## How much does a floating-gate edge of 200 nm radius enhance the erase field?

I'm modelling poly-to-poly erase in a split-gate cell. Electrons leave a rounded floating-gate edge and tunnel through the oxide to an erase gate. Treating the edge as part of a cylinder of radius $r$, covered by oxide of thickness $t$, I want the field at the emitting surface and its ratio to the planar value $V/t$. My edge is blunt, with $r=$ 200 nm, so the answer should lie close to the planar one. Does it, and what does the remaining curvature do to tunnelling?

## Answer

The emitting field is $F=V/[r\ln(1+t/r)]$, which exceeds $V/t$ by the factor $(t/r)/\ln(1+t/r)$. The four problems below derive this, take the planar limit, carry the result into the tunnelling exponent and then put in your radius.

**Conventions.** Both gates are equipotentials, and the oxide between them is uniform and free of charge. $V>0$ is the potential of the erase gate minus that of the floating gate, so it is the full drop across the oxide. $F$ denotes a field magnitude, $q>0$ is the elementary charge, and $s$ is the distance into the oxide from the floating gate. The curved gates are concentric cylinders of radii $r$ and $r+t$, long enough for end effects to be left out of the model.

### Problem 1: the field at the edge

*Find the field in the oxide, and its value at each gate.*

**Solution.** By symmetry the field is radial. Gauss's law for a coaxial cylinder of radius $r+s$ in the charge-free oxide makes the product of field and radius constant:

$$F(s)=\frac{C}{r+s}.$$

The integral of the field across the oxide must equal $V$:

$$V=\int_0^t\frac{C\,ds}{r+s}=C\ln\!\left(1+\frac tr\right).$$

This fixes $C$. At the floating gate, $s=0$, the field is

$$\boxed{F=\frac{V}{r\ln(1+t/r)}}$$

At the erase gate, $s=t$, it is smaller by the factor $1+t/r$:

$$F_{\rm out}=\frac{F}{1+t/r}.$$

The permittivity has cancelled, because the oxide is uniform and the voltage is fixed.

### Problem 2: enhancement and planar limit

*Let $x=t/r$ and $F_0=V/t$. Find $g=F/F_0$, show that $1<g<1+x/2$ for every $x>0$, and expand $g$ for a blunt edge.*

**Solution.** Dividing the boxed field by $V/t$ gives

$$\boxed{g(x)=\frac{x}{\ln(1+x)}}$$

Its reciprocal is an average over the oxide, with $z=s/t$:

$$\frac1g=\frac{\ln(1+x)}{x}=\int_0^1\frac{dz}{1+xz}.$$

For $x>0$ the integrand is below 1 when $z>0$, so $g>1$. The integrand also falls as $x$ grows, so at fixed $t$ a sharper edge has a larger $g$.

The function $1/(1+xz)$ is strictly convex in $z$. By Jensen's inequality its average exceeds its value at the mean position $z=1/2$:

$$\frac1g>\frac{1}{1+x/2}\quad\Longrightarrow\quad g<1+\frac x2.$$

For small $x$, integrating the geometric series term by term gives $1/g=1-x/2+x^2/3-\dots$, and inversion gives

$$g=1+\frac{x}{2}-\frac{x^2}{12}+O(x^3).$$

Hence $F\to V/t$ as $r\to\infty$ at fixed $t$ and $V$. The leading excess is $t/(2r)$.

The upper bound also settles the opposite polarity, in which electrons start from the outer gate. There the ratio to the planar field is $g/(1+x)<(1+x/2)/(1+x)<1$. The same curvature that raises the field at the floating gate lowers it at the erase gate.

### Problem 3: from field to tunnelling exponent

*An electron meets a barrier of height $\Phi<qV$ at the floating gate. Its mass in the oxide is $m$. Using the one-dimensional WKB exponent along a radial line, without image force, compare the curved and planar barriers at the same $V$ and $t$.*

**Solution.** Write the transmission as $e^{-S}$, with

$$S=\frac{2}{\hbar}\int_0^{s_*}\sqrt{2m\left[\Phi-qFr\ln(1+s/r)\right]}\,ds.$$

The bracket is the barrier energy above the electron's energy, obtained by integrating the field of Problem 1. It vanishes at $s_*$. Since $\Phi<qV$, this point lies inside the oxide.

Define $\varepsilon=\Phi/(qFr)$ and substitute $s=r(e^{\varepsilon u}-1)$. Then $ds=r\varepsilon e^{\varepsilon u}du$ and $r\varepsilon=\Phi/(qF)$, so

$$S=\frac{2\sqrt{2m\Phi}}{\hbar}\,\frac{\Phi}{qF}\int_0^1\sqrt{1-u}\;e^{\varepsilon u}\,du.$$

In the planar limit $\varepsilon\to0$ and $F\to F_0$. The integral becomes $2/3$, which gives

$$S_0=\frac{4\sqrt{2m\Phi}}{3\hbar}\,\frac{\Phi}{qF_0}.$$

The ratio is therefore

$$\frac{S}{S_0}=\frac1g\cdot\frac32\int_0^1\sqrt{1-u}\;e^{\varepsilon u}\,du.$$

Two effects compete here. The factor $1/g$ comes from the stronger surface field. The integral, which is larger than $2/3$, comes from the decay of that field along the tunnelling path.

The result can be bracketed:

- Since $e^{\varepsilon u}>1$ inside the interval, $S>S_0/g$. Putting the surface field $F$ into the planar exponent therefore overestimates the transmission.
- The logarithm is concave, so at each interior point the curved barrier lies below the planar one with the same end values. Hence $S<S_0$.

For a blunt edge, $\varepsilon=(\Phi/qV)\ln(1+x)\simeq x\Phi/(qV)$. With $\int_0^1u\sqrt{1-u}\,du=4/15$, the integral factor is $1+2\varepsilon/5$ to first order, and

$$\frac{S}{S_0}=1-\frac tr\left(\frac12-\frac{2\Phi}{5qV}\right)+O\!\left(\frac{t^2}{r^2}\right).$$

### Problem 4: your nearly planar edge

*Evaluate the result for $r=$ 200 nm. Take a model oxide with assumed thickness $t=$ 12 nm, assumed oxide drop $V=$ 10 V, assumed barrier $\Phi=$ 3 eV and assumed mass $m=$ 0.5 electron masses.*

**Solution.** The curvature parameter is $x=t/r=$ 0.0600. The fields and the enhancement follow from Problems 1 and 2:

| Quantity | Value |
|---|---:|
| Planar field $F_0=V/t$ | 0.8333 V/nm |
| Field at the floating-gate edge $F$ | 0.8581 V/nm |
| Field at the erase gate $F_{\rm out}$ | 0.8095 V/nm |
| Enhancement $g$ | 1.0297 |
| Upper bound $1+t/(2r)$ | 1.0300 |

The edge field is 2.97 % above the planar field. This excess is 0.990 times the leading term $t/(2r)$, and the expansion in Problem 2 shows that this ratio tends to 1 as $r\to\infty$. The formula thus passes the planar check.

The plot below shows $g$ and its upper bound $1+t/(2r)$ against the edge radius, with the oxide thickness held at $t=$ 12 nm. At your radius the two curves nearly coincide, just above the planar value 1. Towards sharper edges the enhancement grows, and the bound increasingly overestimates it.

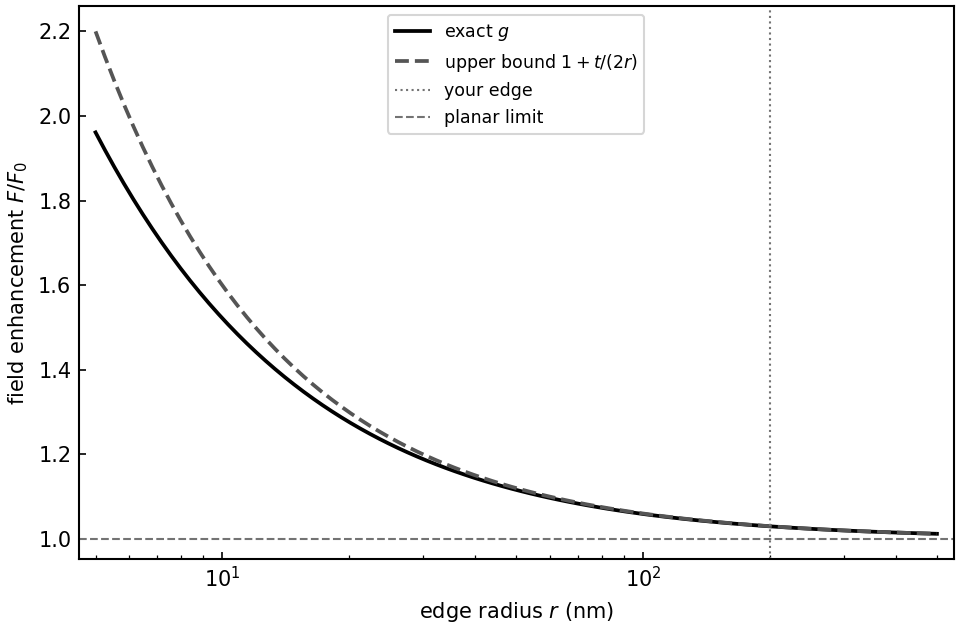

At fixed geometry $F$ is proportional to $V$. The curved edge therefore reaches the planar field $F_0$ with an oxide drop of $V/g=$ 9.71 V instead of 10 V.

For tunnelling, the planar exponent is $S_0=$ 30.12, and the full integral of Problem 3 gives $S=$ 29.45. The WKB transmission rises by the factor

$$e^{S_0-S}=$$ 1.94.

Using the surface field alone in the planar exponent would give 2.38, which is larger, as the first bound in Problem 3 requires.

So your edge is nearly planar in field: $g$ differs from 1 by less than $t/(2r)$. The transmission changes by a larger fraction than the field does, because the small relative change in $S$ is multiplied by $S_0$ before it enters the exponential.